## APIG permanents and the Borchardt reduction

### Coefficients of a geminal product

Take $L$ orthonormal spatial orbitals, or levels, each with two spin states. The operator $P_p^+=a_{p\uparrow}^\dagger a_{p\downarrow}^\dagger$ puts an electron pair into level $p$, and its adjoint $P_p$ removes it. The seniority of a determinant is its number of singly occupied levels. We work in the seniority-zero space, where the pair number $n_p=P_p^+P_p$ is 0 or 1 and

$$
[P_p^+,P_q^+]=0,\quad (P_p^+)^2=0,\quad [P_p,P_q^+]=\delta_{pq}(1-2n_p),\quad [n_p,P_q^+]=\delta_{pq}P_p^+ . \tag{1}
$$

For $N$ pairs an orthonormal basis consists of the determinants $|I\rangle=P_{p_1}^+\cdots P_{p_N}^+|0\rangle$, where $|0\rangle$ is the vacuum and $I=\{p_1<\dots<p_N\}$.

The antisymmetrized product of interacting geminals (APIG) is the unnormalized state

$$
|\Psi\rangle=\prod_{a=1}^N\Gamma_a^+|0\rangle=\sum_I c_I|I\rangle,\qquad \Gamma_a^+=\sum_{p=1}^L G_{ap}P_p^+ , \tag{2}
$$

defined by an $N\times L$ matrix $G$. In multiplying out the product, each geminal $\Gamma_a^+$ selects a level. By Eq. (1), a term vanishes if a level is selected twice, and the other terms can be put in ascending order without a change of sign. Each of the $N!$ assignments $\sigma$ of the levels in $I$ to the geminals therefore contributes with a plus sign:

$$
c_I=\sum_{\sigma}\prod_{a=1}^N G_{a,p_{\sigma(a)}}=\operatorname{perm}G_I . \tag{3}
$$

This is the permanent of the $N\times N$ submatrix $G_I$ formed from the columns in $I$.

### Two and three pairs in closed form

Write $M=G_I$, and let $M\circ M$ be the matrix with entries $M_{ab}^2$. For two pairs, set $A=M_{11}M_{22}$ and $B=M_{12}M_{21}$. Then

$$
\operatorname{perm}M\,\det M=(A+B)(A-B)=\det(M\circ M)
$$

for every $2\times2$ matrix.

For three pairs, the even and odd permutations give the products

$$
\begin{aligned}
A_1&=M_{11}M_{22}M_{33}, & A_2&=M_{12}M_{23}M_{31}, & A_3&=M_{13}M_{21}M_{32},\\
B_1&=M_{11}M_{23}M_{32}, & B_2&=M_{12}M_{21}M_{33}, & B_3&=M_{13}M_{22}M_{31}.
\end{aligned}
$$

The product of permanent and determinant is $(\sum_i A_i)^2-(\sum_i B_i)^2$. Its squared terms add up to $\det(M\circ M)$. To collect the cross terms, assume that no entry vanishes and let $\Pi$ be the product of all nine entries. Since $A_1A_2A_3=B_1B_2B_3=\Pi$, the cross terms equal $2\Pi\sum_i(1/A_i-1/B_i)$. This sum is the determinant of the matrix of reciprocals, $W_{ab}=1/M_{ab}$, so

$$
\operatorname{perm}M\,\det M=\det(M\circ M)+2\Pi\det W . \tag{4}
$$

The last term need not vanish. The matrix with 2 on the diagonal and 1 elsewhere has permanent 16 and determinant 4, and Eq. (4) reads $16\times4=54+10$. Three is thus the smallest number of pairs for which the form of $G$ matters.

Now choose the Cauchy form

$$
G_{ap}=\frac{1}{x_a-y_p}, \tag{5}
$$

with the $x_a$ distinct, the $y_p$ distinct, and no $x_a$ equal to any $y_p$. Each column of $W_{ab}=x_a-y_{p_b}$ is a combination of the two vectors $(x_1,x_2,x_3)$ and $(1,1,1)$. Hence $\det W=0$, and the extra term in Eq. (4) drops out.

Under the same conditions, Cauchy's determinant formula, valid for any $N$,

$$
\det G_I=\frac{\prod_{a<b}(x_a-x_b)(y_{p_b}-y_{p_a})}{\prod_{a,b}(x_a-y_{p_b})}, \tag{6}
$$

shows that $\det G_I\neq0$. Dividing by it gives, for two and for three pairs,

$$
c_I=\operatorname{perm}G_I=\frac{\det(G_I\circ G_I)}{\det G_I}. \tag{7}
$$

### Any number of pairs

Borchardt's theorem states that Eq. (7) holds for every $N$ under the conditions of Eq. (5). To prove it, call the quotient $Q$ and regard it as a rational function of $x_1$.

By Eq. (6), the zeros of its denominator are simple and lie at $x_1=x_b$, $b>1$. The numerator vanishes there too, because two rows coincide, so these points are not poles. At $x_1=y_{p_b}$ the numerator has at most a double pole, and by Eq. (6) the denominator has a simple one. Expanding both along the first row shows that the cofactor signs cancel, and that the residue of $Q$ is the quotient $Q^{(b)}$ of the matrix without row 1 and column $b$.

For large $x_1$ the denominator falls as $1/x_1$ and the numerator at least as fast as $1/x_1^2$, so $Q\to0$. The partial-fraction expansion is therefore

$$
Q=\sum_{b=1}^N\frac{Q^{(b)}}{x_1-y_{p_b}} .
$$

This is the expansion of a permanent along its first row. For $N=1$ the quotient equals the single matrix entry, and Eq. (7) follows by induction.

Gaussian elimination takes $\sum_{k=1}^{N-1}k(k+1)=(N^3-N)/3$ multiplications and divisions, and the product of the pivots takes $N-1$ more. Given $G_I$, two determinants, $N^2$ squarings and one division make

$$
\tfrac23(N^3-N)+N^2+2N-1
$$

operations, a cost of order $N^3$ per coefficient. Summing Eq. (3) term by term takes $(N-1)\,N!$ multiplications. For three pairs the two counts are 30 and 12, respectively; for ten pairs they are 779 and 3.27 × 10⁷.

The plot below shows both counts on a logarithmic scale, as smooth curves through their values at integer $N$. The quotient is first cheaper at four pairs, with 63 operations against 72. Beyond that the gap widens rapidly, because the term-by-term sum grows factorially and the cost of the quotient only as $N^3$.

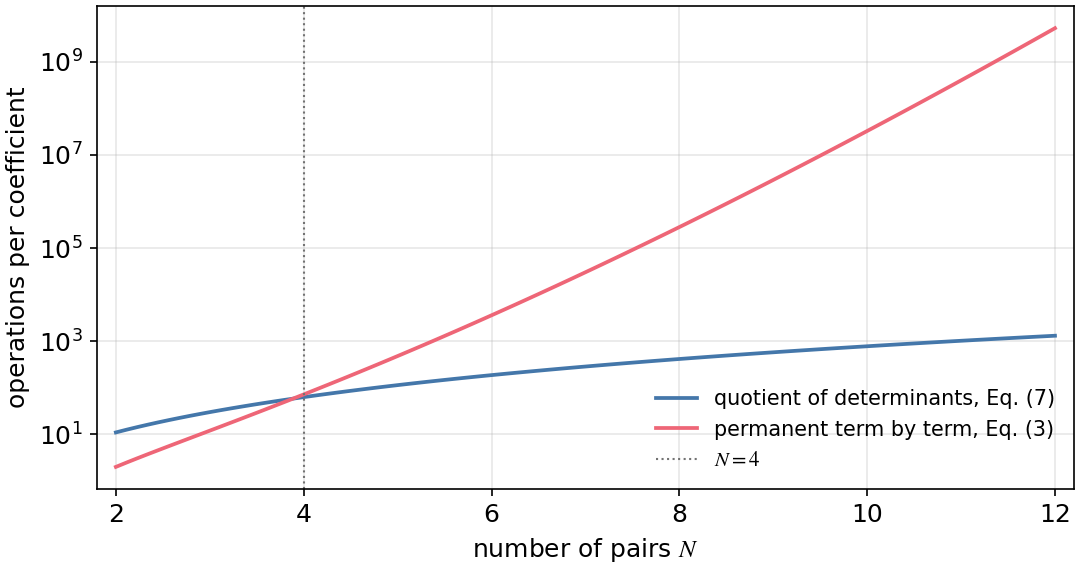

### Cauchy geminals in the reduced BCS model

Let the levels have distinct one-electron energies $\varepsilon_p$, and identify $y_p=2\varepsilon_p$. In the seniority-zero space the reduced BCS Hamiltonian is

$$
H=\sum_p y_p n_p-gS^+S^-,\qquad S^+=\sum_pP_p^+,\quad S^-=\sum_pP_p . \tag{8}
$$

Here $g>0$ is attractive, and the terms that remove and restore a pair in the same level are included. For the geminals of Eq. (5), the relations (1) give

$$
[H,\Gamma_a^+]=x_a\Gamma_a^+-S^+-gS^+\sum_p\frac{1-2n_p}{x_a-y_p},
$$

$$
\big[[H,\Gamma_a^+],\Gamma_b^+\big]=2gS^+\,\frac{\Gamma_a^+-\Gamma_b^+}{x_b-x_a}.
$$

The double commutator contains creation operators alone and commutes with the remaining geminals. Moving $H$ through the product in Eq. (2), with $H|0\rangle=0$ and $n_p|0\rangle=0$, yields

$$
H|\Psi\rangle=\Big(\sum_a x_a\Big)|\Psi\rangle-\sum_aR_a\,S^+\prod_{b\neq a}\Gamma_b^+|0\rangle ,
$$

$$
R_a=1+g\sum_p\frac1{x_a-y_p}-2g\sum_{b\ne a}\frac1{x_a-x_b}. \tag{9}
$$

If the $x_a$ solve the Richardson equations $R_a=0$, a nonzero $|\Psi\rangle$ is an eigenstate with energy $E=\sum_a x_a$.

### Three pairs in six levels

Assume a model with six equally spaced levels, $y_p=p$ for $p=1,\dots,6$, so that the spacing of the pair energies is the unit of energy. Take an assumed coupling $g$ = 0.2 and $N=3$. Newton's method for the three Richardson equations, started from the trial values 0.838, 1.799 and 2.554, gives the solution

$x_1$ = 0.837993, $x_2$ = 1.79931, $x_3$ = 2.55404,

with energy $E$ = 5.19135. These values satisfy the conditions of Eq. (5).

For comparison, write Eq. (8) in the basis of all $\binom63=20$ determinants. The diagonal elements are $\sum_{p\in I}y_p-3g$. Two determinants that differ by the move of one pair are coupled by $-g$, and the other elements vanish. Diagonalization gives 5.19135 and 6.30126 as the two lowest eigenvalues. The geminal product is therefore the nondegenerate ground state in this space.

The table lists five coefficients, each evaluated both as the quotient (7) and as the six-term permanent (3). The last column contains ratios of components of the lowest eigenvector of the $20\times20$ matrix.

| $I$ | $\det G_I$ | $\det(G_I\circ G_I)$ | Quotient | Permanent | $c_I/c_{123}$, Eq. (7) | $c_I/c_{123}$, eigenvector |
|---|---|---|---|---|---|---|
| 123 | −82.727 | 4663.8 | −56.375 | −56.375 | 1 | 1 |
| 124 | −28.554 | 425.81 | −14.912 | −14.912 | 0.2645 | 0.2645 |
| 125 | −17.635 | 145.54 | −8.2527 | −8.2527 | 0.1464 | 0.1464 |
| 145 | 0.22646 | −0.44770 | −1.9770 | −1.9770 | 0.03507 | 0.03507 |
| 456 | 1.0165 × 10⁻⁴ | −2.1198 × 10⁻⁵ | −0.20854 | −0.20854 | 0.003699 | 0.003699 |

Quotient and permanent agree because $G$ has the Cauchy form. Their ratios agree with those of the eigenvector because the $x_a$ also solve the Richardson equations. Together with the level energies, the three numbers $x_a$ thus fix all 20 ground-state coefficients, each as a quotient of two $3\times3$ determinants.